# Logistic growth law for an acid amplifier

I follow a small, uniform element of resist film during the bake. Its acid density is $a(t)$ and its density of intact amplifier is $m(t)$, both counted as molecules per volume, with $a(0)=a_0>0$ and $m(0)=m_0>0$. Time starts when any base has already been neutralised, so $a_0$ is the acid left over.

Acid catalyses the decomposition of the amplifier at the rate $k\,a\,m$, with constant $k>0$. The catalysing acid is returned, and each event adds one new acid. With no other gain or loss,

$$\frac{da}{dt}=k\,a\,m,\qquad \frac{dm}{dt}=-k\,a\,m .$$

With $S=a_0+m_0$, the claim to derive is

$$a(t)=\frac{S}{1+\dfrac{m_0}{a_0}\,e^{-kSt}} .$$

If $a_0<m_0$, growth is fastest when $a=S/2$, at the time

$$t^*=\frac{\ln(m_0/a_0)}{kS}.$$

If $a_0\ge m_0$, growth is fastest at $t=0$.

## Route 1: eliminate the amplifier and separate variables

I add the two rate equations. The right sides cancel, so $a+m$ keeps its initial value $S$. Putting $m=S-a$ into the acid equation leaves one unknown:

$$\frac{da}{dt}=k\,a\,(S-a).$$

Before dividing by $a(S-a)$ I check that it cannot vanish. The constants $a=0$ and $a=S$ both solve this equation. Its right side is a polynomial in $a$, so solutions are unique and two different ones never meet. Since $0<a_0<S$, the acid density stays strictly between $0$ and $S$ at all finite times.

I can therefore separate the variables and use partial fractions:

$$\frac{1}{a(S-a)}=\frac1S\left(\frac1a+\frac1{S-a}\right).$$

Integrating from $a_0$ to $a$ on the left and from $0$ to $t$ on the right, with $S-a_0=m_0$, gives

$$\frac1S\left[\ln\frac{a}{S-a}-\ln\frac{a_0}{m_0}\right]=kt .$$

Multiplying by $S$ and exponentiating,

$$\frac{a}{S-a}=\frac{a_0}{m_0}\,e^{kSt}.$$

The ratio of acid to intact amplifier thus grows exponentially. I invert the ratio to get $S/a-1=(m_0/a_0)e^{-kSt}$, and solving for $a$ gives the claimed law.

For the fastest growth I complete the square in the rate:

$$k\,a(S-a)=\frac{kS^2}{4}-k\left(a-\frac S2\right)^2 .$$

The rate is largest at $a=S/2$, where it equals $kS^2/4$. The law shows that $a$ rises strictly from $a_0$ towards $S$. It passes $S/2$ at a positive time if and only if $a_0<S/2$, which is the same as $a_0<m_0$. At that moment $a/(S-a)=1$, and the exponential ratio above gives $t^*$. If $a_0\ge m_0$, then $a$ starts at or above $S/2$ and moves away from it, so the rate falls from $t=0$ onwards.

## Route 2: follow the survival of the amplifier

Now I keep the amplifier and ask how much acid it has been exposed to. I define the cumulative acid exposure

$$\theta(t)=\int_0^t a(t')\,dt',\qquad \frac{d\theta}{dt}=a .$$

For any given history $a(t)$, the amplifier equation is linear in $m$. Its solution is a survival law:

$$m=m_0\,e^{-k\theta}.$$

Each lost amplifier has become one acid, so

$$a=a_0+m_0-m=S-m_0e^{-k\theta}.$$

This is a nonlinear equation for $\theta$, but the inverse surviving fraction makes it linear. I set $w=m_0/m=e^{k\theta}$, with $w(0)=1$, and differentiate:

$$\frac{dw}{dt}=k\,a\,w=k\,(S\,w-m_0).$$

The stationary value is $m_0/S$, and the deviation from it grows as $e^{kSt}$. The initial deviation is $1-m_0/S=a_0/S$, hence

$$w(t)=\frac{m_0+a_0e^{kSt}}{S}.$$

The acid density follows from $a=(dw/dt)/(kw)$. Since $dw/dt=k\,a_0e^{kSt}$,

$$a(t)=\frac{S\,a_0e^{kSt}}{m_0+a_0e^{kSt}} .$$

Dividing numerator and denominator by $a_0e^{kSt}$ reproduces the claimed law.

The growth rate can be read as a pulse in time. I insert this $a$ and $m=m_0/w$ into $k\,a\,m$:

$$\frac{da}{dt}=\frac{kS^2\,a_0m_0\,e^{kSt}}{\left(m_0+a_0e^{kSt}\right)^2}.$$

With $x=kSt-\ln(m_0/a_0)$, I have $a_0e^{kSt}=m_0e^{x}$, and the rate becomes

$$\frac{da}{dt}=\frac{kS^2}{4\cosh^2(x/2)} .$$

The hyperbolic cosine is smallest at $x=0$, which is $t=t^*$. There $a_0e^{kSt}=m_0$, so $a=S/2$. This time is positive if and only if $a_0<m_0$. Otherwise $x\ge0$ from the start, and the pulse only decays.

## What each route assumes

**Both routes.** They share the rate law $k\,a\,m$, a uniform film element without transport in or out, a yield of one acid per event, and the absence of base and of other acid losses. They differ in how they integrate these premises.

Both also take $k$ as constant. If $k$ varies in time, I use $\tau=\int_0^t k\,dt'$ as the clock. The law then holds with $kt$ replaced by $\tau$, but $a=S/2$ marks the fastest growth per unit $\tau$, because the rate per unit time carries the extra factor $k(t)$.

**Route 1.** It needs $a+m$ to be constant, so that the acid obeys an equation of its own. It also needs $a_0>0$ and $m_0>0$, since it divides by $a$ and by $S-a$.

**Route 2.** It needs the decomposition to be first order in $m$, which gives the exponential survival law, and it needs the acid balance to close the equation. It divides by $S$ and $w$, so it also covers the two edge cases. For $a_0=0$ and $m_0>0$ it gives $a=0$ at all times, and for $m_0=0$ and $a_0>0$ it gives $a=a_0$.

An acid loss at rate $\lambda a$ shows where the premises enter. In route 1 the sum $a+m$ then falls at the rate $\lambda a$, and $m=S-a$ is lost. In route 2 the survival law remains, but the balance becomes $a=S-m_0e^{-k\theta}-\lambda\theta$. The equation for $w$ turns into

$$\frac{dw}{dt}=k(Sw-m_0)-\lambda\,w\ln w ,$$

which is no longer linear.

## Amplifier loading ten times the photogenerated acid

I first take a film without base, so $a_0$ is the whole photogenerated acid and $m_0/a_0=$ 10. For a model film I assume $a_0=$ 0.02 nm⁻³ and $k=$ 0.5 nm³/s, and I set the bake time to 60 s. Then $S=$ 0.220 nm⁻³, and the fastest growth comes at $t^*=$ 20.9 s, within the bake.

| Time (s) | $a/a_0$ | $m/m_0$ | Growth rate / initial rate |
|---|---|---|---|
| 0 | 1 | 1 | 1 |
| 20.9 | 5.50 | 0.550 | 3.02 |
| 60 | 10.9 | 0.0148 | 0.160 |

The peak rate exceeds the initial one by the factor $S^2/(4a_0m_0)$, which depends on the loading ratio alone.

The acid and intact amplifier densities, each divided by $S$, are compared with the growth rate, divided by its peak value $kS^2/4$, over the bake without base. The loading ratio is fixed at $m_0/a_0=$ 10, with $a_0=$ 0.02 nm⁻³ and $k=$ 0.5 nm³/s. The growth rate peaks at $t^*$, where the falling amplifier curve crosses the rising acid curve at $S/2$.

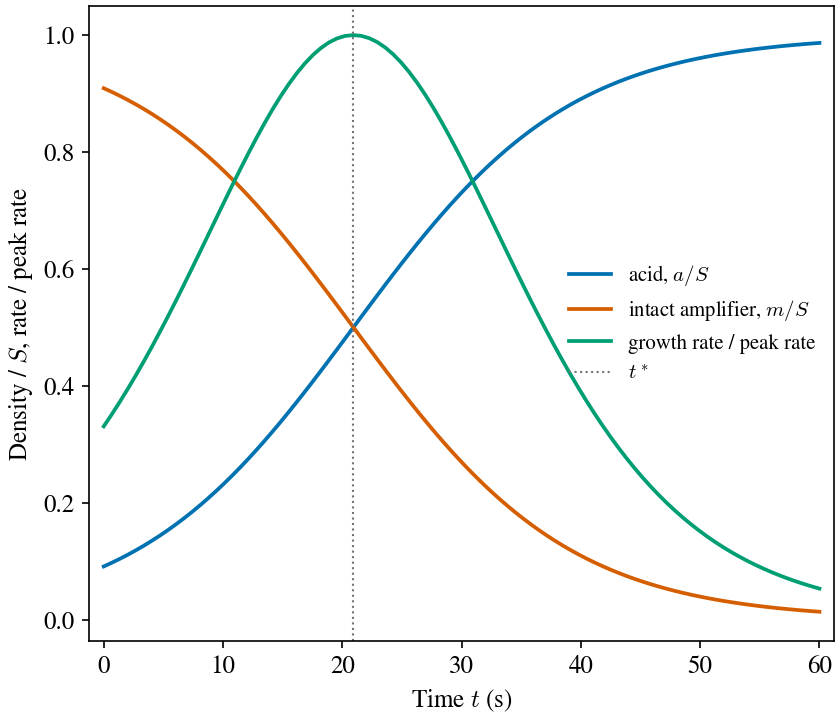

Next I let base contamination neutralise an assumed fraction 0.5 of the photogenerated acid before $t=0$, with the amplifier loading unchanged. The law still applies, with the smaller $a_0$. The peak time responds as

$$\frac{\partial t^*}{\partial a_0}=-\frac{1}{k\,a_0S}-\frac{\ln(m_0/a_0)}{kS^2},$$

which is negative for $a_0<m_0$. Losing initial acid therefore delays the fastest growth, here from 20.9 s to 28.5 s.